# The Pitzer–Gwinn approximation for a hindered rotor

A torsion about a single bond behaves as a vibration when its barrier is high compared with the thermal energy, and as a rotation when the barrier is low. The Pitzer–Gwinn approximation joins the two cases by multiplying the classical partition function of the full torsional potential by the quantum correction factor of a harmonic oscillator. We construct this formula, establish its limits, and find its error by comparing it with two systematic expansions of the quantum partition function.

## Premises and notation

**Premise 1.** The torsion is described by one angle $\phi$ with a constant reduced moment of inertia $I_{\rm r}$, and it separates from the other motions of the molecule. Its Hamiltonian is

$$
H=-B\frac{d^2}{d\phi^2}+V(\phi),\qquad B=\frac{\hbar^2}{2I_{\rm r}},\qquad V(\phi)=\frac{V_0}{2}\,(1-\cos n\phi). \tag{1}
$$

Here $B$ is an energy, $V_0>0$ is the barrier height, and the positive integer $n$ counts the minima in one turn. Wave functions have period $2\pi$. Energies are measured from the minima of $V$, so the zero-point energy is included in the partition function.

**Premise 2.** The $n$ minima differ by permutations of identical nuclei. We account for this by giving every eigenstate of $H$ the same weight $1/\sigma$, with symmetry number $\sigma=n$, and we omit the constant nuclear-spin factor. In the canonical ensemble, with $\beta=1/k_{\rm B}T$,

$$
q=\frac1\sigma\,\mathrm{Tr}\,e^{-\beta H},\qquad F=-k_{\rm B}T\ln q. \tag{2}
$$

The curvature at a minimum, $V''(0)=n^2V_0/2=I_{\rm r}\omega^2$, defines the angular frequency of small oscillations. With it we form two dimensionless parameters:

$$
\omega=n\sqrt{\frac{V_0}{2I_{\rm r}}},\qquad y=\frac{V_0}{2k_{\rm B}T},\qquad u=\beta\hbar\omega. \tag{3}
$$

The parameter $y$ measures the barrier and contains no $\hbar$, whereas $u$ measures the vibrational quantum. Squaring $u$ gives the relation

$$
u^2=2n^2\beta B\,y. \tag{4}
$$

## The classical partition function

The classical counterpart of Eq. (2) is the integral over the angle and its conjugate momentum $p$, with one state per area $h$ of phase space:

$$
q_{\rm cl}=\frac1{\sigma h}\int_{-\infty}^{\infty}dp\;e^{-\beta p^2/2I_{\rm r}}\int_0^{2\pi}d\phi\;e^{-\beta V(\phi)}. \tag{5}
$$

The Gaussian momentum integral equals $\sqrt{2\pi I_{\rm r}k_{\rm B}T}$. For the angular integral we use the modified Bessel functions of integer order,

$$
I_\nu(y)=\frac1{2\pi}\int_0^{2\pi}\cos(\nu\theta)\,e^{y\cos\theta}\,d\theta .
$$

Since $\beta V=y(1-\cos n\phi)$, we substitute $\theta=n\phi$. The Jacobian $1/n$ cancels against the $n$ periods covered by $\theta$, and the angular integral equals $2\pi e^{-y}I_0(y)$. Hence

$$
q_{\rm cl}=q_{\rm free}\,e^{-y}I_0(y),\qquad q_{\rm free}=\frac{\sqrt{8\pi^3I_{\rm r}k_{\rm B}T}}{\sigma h}=\frac1\sigma\sqrt{\frac{\pi}{\beta B}}, \tag{6}
$$

where $q_{\rm free}$ is the classical partition function of the free rotor. Eliminating $\beta B$ by Eq. (4) and setting $\sigma=n$ gives the equivalent form

$$
q_{\rm cl}=\frac1u\,\sqrt{2\pi y}\;e^{-y}I_0(y). \tag{7}
$$

Let $\langle\cdots\rangle$ denote an average over $\phi$ with the normalized classical weight proportional to $e^{-\beta V}$. The integral representation of $I_\nu$ gives

$$
r(y)\equiv\langle\cos n\phi\rangle=\frac{I_1(y)}{I_0(y)}. \tag{8}
$$

The derivative of $V'e^{-\beta V}$ integrates to zero over a period, and therefore

$$
\langle V''\rangle=\beta\langle V'^2\rangle. \tag{9}
$$

For the cosine potential this identity reads $y\langle\sin^2n\phi\rangle=r$. Differentiating the average in Eq. (8) with respect to $y$ produces the variance of $\cos n\phi$, so that

$$
\frac{dr}{dy}=\langle\cos^2n\phi\rangle-r^2=1-\frac ry-r^2>0. \tag{10}
$$

Thus $r$ increases from $r(0)=0$, and as the mean of a cosine over a continuous distribution it stays below 1. Expanding the weight to first order in $y$ gives $r=y/2+O(y^3)$, the even powers being absent because $r$ is odd in $y$.

## The leading quantum correction

We now expand $q$ asymptotically in $\hbar$ at fixed $\beta$, $I_{\rm r}$ and $V$. The trace is taken in the plane waves $e^{ip\phi/\hbar}/\sqrt{2\pi}$, with $p=m\hbar$ and integer $m$. Define a function $w(\phi,p,\beta)$ by

$$
e^{-\beta H}e^{ip\phi/\hbar}=e^{ip\phi/\hbar}\,e^{-\beta(p^2/2I_{\rm r}+V)}\,w ,
$$

so that $w=1$ at $\beta=0$ and

$$
q=\frac1{2\pi\sigma}\sum_{m=-\infty}^{\infty}\int_0^{2\pi}d\phi\;e^{-\beta(p^2/2I_{\rm r}+V)}\,w\,\Big|_{p=m\hbar}. \tag{11}
$$

The left side of the defining relation obeys the Bloch equation $\partial\psi/\partial\beta=-H\psi$. We insert the right side and cancel the exponentials. The terms $p^2/2I_{\rm r}$ and $V$ drop out, leaving

$$
\frac{\partial w}{\partial\beta}=\frac{i\hbar p}{I_{\rm r}}\,(w'-\beta V'w)+\frac{\hbar^2}{2I_{\rm r}}\Big[w''-2\beta V'w'+(\beta^2V'^2-\beta V'')\,w\Big], \tag{12}
$$

where primes denote derivatives with respect to $\phi$. Put $w=1+\hbar w_1+\hbar^2w_2+\cdots$, with every $w_j$ vanishing at $\beta=0$. The first order of Eq. (12) is $\partial w_1/\partial\beta=-ip\beta V'/I_{\rm r}$, whence

$$
w_1=-\frac{ip\beta^2V'}{2I_{\rm r}}.
$$

With this result the second order becomes

$$
\frac{\partial w_2}{\partial\beta}=\frac{p^2\beta^2}{2I_{\rm r}^2}\,(V''-\beta V'^2)+\frac{\beta^2V'^2-\beta V''}{2I_{\rm r}},
$$

and integration over $\beta$ gives

$$
w_2=\frac{p^2}{I_{\rm r}^2}\left(\frac{\beta^3V''}{6}-\frac{\beta^4V'^2}{8}\right)+\frac1{I_{\rm r}}\left(\frac{\beta^3V'^2}{6}-\frac{\beta^2V''}{4}\right). \tag{13}
$$

The recursion makes each $w_j$ a polynomial in $p$. Equation (12) is unchanged when $p$ and $\hbar$ both change sign, so $w_j$ is odd in $p$ for odd $j$. The odd orders consequently cancel in the sum over $m$.

Each remaining summand $f(p)$ in Eq. (11) is a polynomial times a Gaussian, to which the Poisson summation formula applies:

$$
\sum_m f(m\hbar)=\frac1\hbar\sum_{l=-\infty}^{\infty}\int_{-\infty}^{\infty}dp\;f(p)\,e^{2\pi ilp/\hbar}. \tag{14}
$$

The Fourier transform of the Gaussian supplies the factor $\exp(-\pi^2l^2/\beta B)$. Because $B\propto\hbar^2$, the terms with $l\ne0$ vanish faster than any power of $\hbar$ and do not enter the series. The term $l=0$ replaces the sum by an integral, and at order $\hbar^0$ it turns Eq. (11) into Eq. (5).

At order $\hbar^2$ the Gaussian integral replaces $p^2$ by its mean $I_{\rm r}/\beta$, which reduces $w_2$ to

$$
\overline{w}_2=\frac{\beta^3V'^2}{24I_{\rm r}}-\frac{\beta^2V''}{12I_{\rm r}}.
$$

Averaging over the angle and using Eq. (9), we obtain the Wigner–Kirkwood correction

$$
\frac q{q_{\rm cl}}=1-\frac{\beta^2\hbar^2}{24I_{\rm r}}\,\langle V''\rangle+O(\hbar^4). \tag{15}
$$

For the potential (1), $V''=I_{\rm r}\omega^2\cos n\phi$. Equation (8) then yields

$$
\langle V''\rangle=I_{\rm r}\omega^2\,\frac{I_1(y)}{I_0(y)},\qquad \ln\frac q{q_{\rm cl}}=-\frac{u^2}{24}\,r(y)+O(\hbar^4). \tag{16}
$$

## The Pitzer–Gwinn formula

For a harmonic oscillator the ratio of the quantum to the classical partition function can be found to all orders in $\hbar$. The levels $\hbar\omega(v+\tfrac12)$ give a geometric series,

$$
q_{\rm ho}=\sum_{v=0}^\infty e^{-u(v+1/2)}=\frac1{2\sinh(u/2)}.
$$

The classical phase-space integral is a product of two Gaussian integrals, equal to $2\pi k_{\rm B}T/h\omega=1/u$. The ratio of the two results is

$$
G(u)=\frac{u/2}{\sinh(u/2)}=1-\frac{u^2}{24}+O(u^4). \tag{17}
$$

Its $u^2$ term agrees with Eq. (15) for the constant curvature $I_{\rm r}\omega^2$.

Equation (15) shows that the leading quantum correction is governed by the curvature in the thermally occupied region. When $y$ is large, that region lies near the minima and the curvature is close to $I_{\rm r}\omega^2$. When the barrier tends to zero, both the correction (16) and $G-1$ tend to zero. These two facts motivate the approximating step.

**Premise 3 (Pitzer–Gwinn approximation).** At every temperature, the ratio $q/q_{\rm cl}$ is replaced by the ratio $G(u)$ of the oscillator that has the same curvature as the minima of $V$.

Combining Eqs. (6) and (17) gives

$$
\boxed{\;q_{\rm PG}=q_{\rm cl}\,\frac{u/2}{\sinh(u/2)}=\frac{\sqrt{8\pi^3I_{\rm r}k_{\rm B}T}}{\sigma h}\;e^{-y}I_0(y)\;\frac{u/2}{\sinh(u/2)}\;} \tag{18}
$$

By Eq. (7) the same result can be written as

$$
q_{\rm PG}=q_{\rm ho}\,\sqrt{2\pi y}\;e^{-y}I_0(y). \tag{19}
$$

The approximation is therefore equivalent to correcting the quantum oscillator by a classical anharmonicity factor.

The energy $U=-\partial\ln q/\partial\beta$ and the heat capacity $C=k_{\rm B}\beta^2\,\partial^2\ln q/\partial\beta^2$ follow by differentiation. Both $y$ and $u$ are proportional to $\beta$, and $q_{\rm free}\propto\beta^{-1/2}$. With $dI_0/dy=I_1$ and Eq. (10), we find per molecule

$$
\frac{U_{\rm PG}}{k_{\rm B}T}=y(1-r)+\frac u2\coth\frac u2-\frac12,\qquad \frac{C_{\rm PG}}{k_{\rm B}}=y^2(1-r^2)-yr+G^2-\frac12 .
$$

## The harmonic and free limits

**Harmonic limit.** Let $y\to\infty$ at fixed $u$. In the variable $x=n\sqrt y\,\phi$, Eqs. (1) and (4) give

$$
\beta H=-\frac{u^2}{2}\frac{d^2}{dx^2}+y\left(1-\cos\frac{x}{\sqrt y}\right)=-\frac{u^2}2\frac{d^2}{dx^2}+\frac{x^2}2-\frac{x^4}{24y}+O(y^{-2}), \tag{20}
$$

where the expansion is about the minimum at $x=0$. The WKB tunnelling exponent between adjacent minima is, to leading order,

$$
\frac yu\int_0^{2\pi}\sqrt{2(1-\cos\theta)}\,d\theta=\frac{8y}{u}.
$$

Tunnelling splittings thus vanish faster than any power of $1/y$. Each of the $n$ wells contributes one set of oscillator levels, the factor $n$ cancels $1/\sigma$, and $q\to q_{\rm ho}$.

For the classical factor in Eq. (19), Laplace's method with the potential of Eq. (20) gives

$$
\sqrt{2\pi y}\;e^{-y}I_0(y)=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\,e^{-x^2/2}\left(1+\frac{x^4}{24y}\right)+O(y^{-2})=1+\frac1{8y}+O(y^{-2}). \tag{21}
$$

Hence $q_{\rm PG}\to q_{\rm ho}$ as well, for any fixed $u$. The same Gaussian weight gives $1-r=\langle x^2\rangle/2y+O(y^{-2})=1/2y+O(y^{-2})$.

**Free limit.** Let $V_0\to0$ at fixed temperature. Then $y\to0$ and $u\to0$, so that $q_{\rm PG}\to q_{\rm free}$. The quantum levels become $Bm^2$, and Eq. (14) gives

$$
q=\frac1\sigma\sum_m e^{-\beta Bm^2}=q_{\rm free}\left(1+2\sum_{l=1}^\infty e^{-\pi^2l^2/\beta B}\right). \tag{22}
$$

The approximation therefore reduces to the classical free rotor. It agrees with the quantum free rotor under the further condition $\beta B\ll\pi^2$, with a leading relative difference of $2e^{-\pi^2/\beta B}$.

## The error at order $\hbar^2$

Equations (17) and (18) give $\ln(q_{\rm PG}/q_{\rm cl})=-u^2/24+O(\hbar^4)$. Comparison with Eqs. (15) and (16) shows that the approximation puts the curvature at the minimum, $I_{\rm r}\omega^2$, in place of the thermal average $I_{\rm r}\omega^2I_1(y)/I_0(y)$. Subtracting the two logarithms, we obtain

$$
\ln\frac{q_{\rm PG}}q=-\frac{u^2}{24}\left[1-\frac{I_1(y)}{I_0(y)}\right]+O(\hbar^4). \tag{23}
$$

Three consequences follow at this order.

First, since $0<r<1$, the approximation overcorrects the classical result: $q_{\rm PG}<q<q_{\rm cl}$. At high temperature, where $r\simeq y/2$, the correction (16) becomes $-u^2y/48$ and falls as $T^{-3}$, while the Pitzer–Gwinn correction falls as $T^{-2}$.

Second, the logarithmic errors of $q_{\rm PG}$ and $q_{\rm cl}$ have magnitudes in the ratio $(1-r)/r$. The factor $G$ improves on the classical result when $r>1/2$. Because $r$ increases monotonically, this condition is $y>y_*$, where the root of $r(y_*)=1/2$ is $y_*=$ 1.16.

Third, the error in the free energy, $\delta F=F_{\rm PG}-F=k_{\rm B}T\ln(q/q_{\rm PG})$, takes a simple form. By Eq. (4), its $\hbar^2$ term is

$$
\delta F_2=\frac{n^2B}{12}\,g(y),\qquad g(y)=y\,[1-r(y)]. \tag{24}
$$

The function $g$ tends to 0 as $y\to0$ and to $1/2$ as $y\to\infty$. Numerical maximization gives a peak value of 0.609 at $y=$ 1.70. The term $\delta F_2$ is thus at most 0.0507 times $n^2B$, a bound independent of barrier height and temperature.

## The error for deep wells

Equation (23) is the first term of an expansion in $\hbar$. An estimate for arbitrary fixed $u$ follows from expanding in $1/y$ instead, with the quartic term of Eq. (20) as the perturbation.

In terms of oscillator ladder operators, $x=\sqrt{u/2}\,(a+a^\dagger)$, and

$$
\langle v|x^4|v\rangle=3\left(\frac u2\right)^2(2v^2+2v+1).
$$

To first order, $\ln q$ changes by the thermal mean of $\langle v|x^4|v\rangle/24y$. For the geometric distribution of $v$, the mean of $v$ is $\bar v=1/(e^u-1)$ and the mean of $v^2$ is $2\bar v^2+\bar v$. The mean of $2v^2+2v+1$ is then $(2\bar v+1)^2=\coth^2(u/2)$, so that

$$
\ln\frac q{q_{\rm ho}}=\frac1{8y}\left(\frac u2\coth\frac u2\right)^2+O(y^{-2}).
$$

Equations (19) and (21) give $1/8y$ for the corresponding term of $\ln(q_{\rm PG}/q_{\rm ho})$. Taking the difference and using Eq. (4), we find to leading order in $1/y$

$$
\delta F\simeq\frac{n^2B}{16}\left[\coth^2\frac u2-\frac4{u^2}\right]. \tag{25}
$$

This is positive, because $\coth z>1/z$ for $z>0$. For $u\to0$ the bracket tends to $2/3$ and $\delta F\to n^2B/24$, in agreement with Eq. (24) at large $y$. For large $u$ the bracket tends to 1 and $\delta F\to n^2B/16$. The first-order shift of the level $v=0$ is $-k_{\rm B}Tu^2/32y=-n^2B/16$, so in this limit the error is the anharmonic lowering of the zero-point energy, which Eq. (18) omits.

## Numerical illustration

Consider a model of a process-gas molecule of the disilane type, with two coaxial threefold groups and $n=\sigma=3$. We assume a barrier of 5 kJ/mol and a reduced moment of inertia of 3 amu Å². The results below belong to this model. In molar units, $B=$ 67.2 J/mol and $\hbar\omega=$ 1.74 kJ/mol.

To evaluate Eq. (2) directly, we diagonalize $H$ in the plane-wave basis, where its nonzero elements are

$$
H_{mm}=Bm^2+\frac{V_0}2,\qquad H_{m,m\pm n}=-\frac{V_0}4 .
$$

The matrix separates into three blocks according to the value of $m$ modulo 3, two of which have the same spectrum by the symmetry $m\to-m$. We retain $|m|\le$ 61. Enlarging the basis to $|m|\le$ 76 changes $q$ by a relative amount of less than 1 × 10⁻⁸ at both ends of the temperature range.

In the table, $q$ and $\delta F$ use these eigenvalues, $q_{\rm cl}$ comes from Eq. (6), $q_{\rm PG}$ from Eq. (18), and $\delta F_2$ from Eq. (24).

| $T$ (K) | $y$ | $u$ | $q_{\rm ho}$ | $q_{\rm cl}$ | $q_{\rm PG}$ | $q$ | $\delta F$ (J/mol) | $\delta F_2$ (J/mol) |
|---|---|---|---|---|---|---|---|---|
| 100 | 3.01 | 2.09 | 0.4009 | 0.5043 | 0.4228 | 0.4392 | 31.6 | 28.7 |
| 200 | 1.50 | 1.05 | 0.9139 | 1.0782 | 1.0306 | 1.0502 | 31.4 | 30.5 |
| 300 | 1.00 | 0.697 | 1.4055 | 1.6742 | 1.6407 | 1.6594 | 28.2 | 27.9 |
| 500 | 0.601 | 0.418 | 2.3729 | 2.7819 | 2.7617 | 2.7762 | 21.7 | 21.6 |
| 1000 | 0.301 | 0.209 | 4.7718 | 4.9750 | 4.9660 | 4.9737 | 12.9 | 12.9 |

The ordering $q_{\rm PG}<q<q_{\rm cl}$ holds in every row, and in every row $q_{\rm PG}$ is closer to $q$ than $q_{\rm ho}$ is. At 100 K the classical value is 15% too high and the harmonic value 8.7% too low, while the Pitzer–Gwinn value is 3.7% too low. At 1000 K the Pitzer–Gwinn deficit has fallen to 0.16%.

The condition $y=y_*$ corresponds to 259 K. In accord with it, $q_{\rm PG}$ is closer to $q$ than $q_{\rm cl}$ is in the first two rows, and $q_{\rm cl}$ is the closer in the last three.

At 100 K, where $u>1$, the $\hbar^2$ term accounts for 91% of the free-energy error. In the rows from 300 K upward it reproduces that error to within 2%. At these temperatures the error of the model's Pitzer–Gwinn free energy is therefore, to that accuracy, the result of replacing $\langle V''\rangle$ by $I_{\rm r}\omega^2$.

Temperature decides which expansion describes the error, as the plot of Eqs. (24) and (25) shows for the same model, with $n=3$, a barrier of 5 kJ/mol and $I_{\rm r}=$ 3 amu Å². The points are $\delta F$ from the eigenvalues, at the temperatures of the table and also at 20 K and 50 K. They follow $\delta F_2$ at high temperature, but at the two lowest temperatures they lie closer to the deep-well estimate, which tends to $n^2B/16$ on cooling while $\delta F_2$ tends to $n^2B/24$.

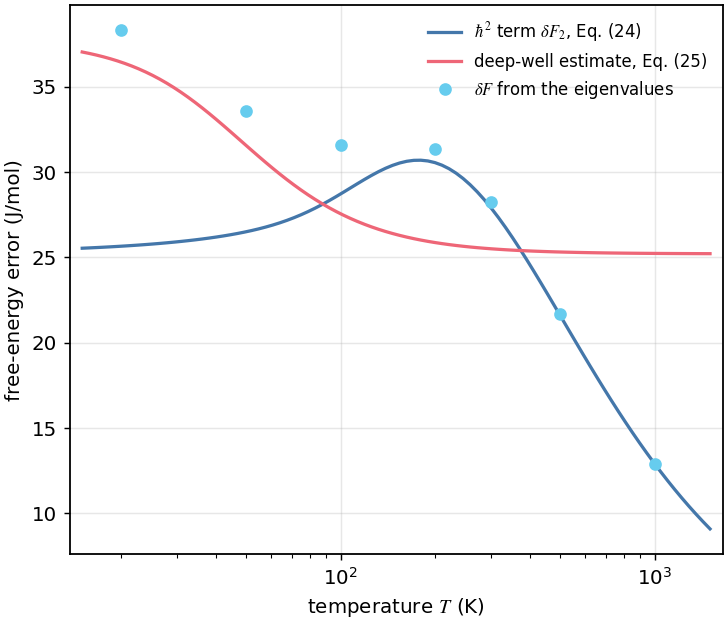

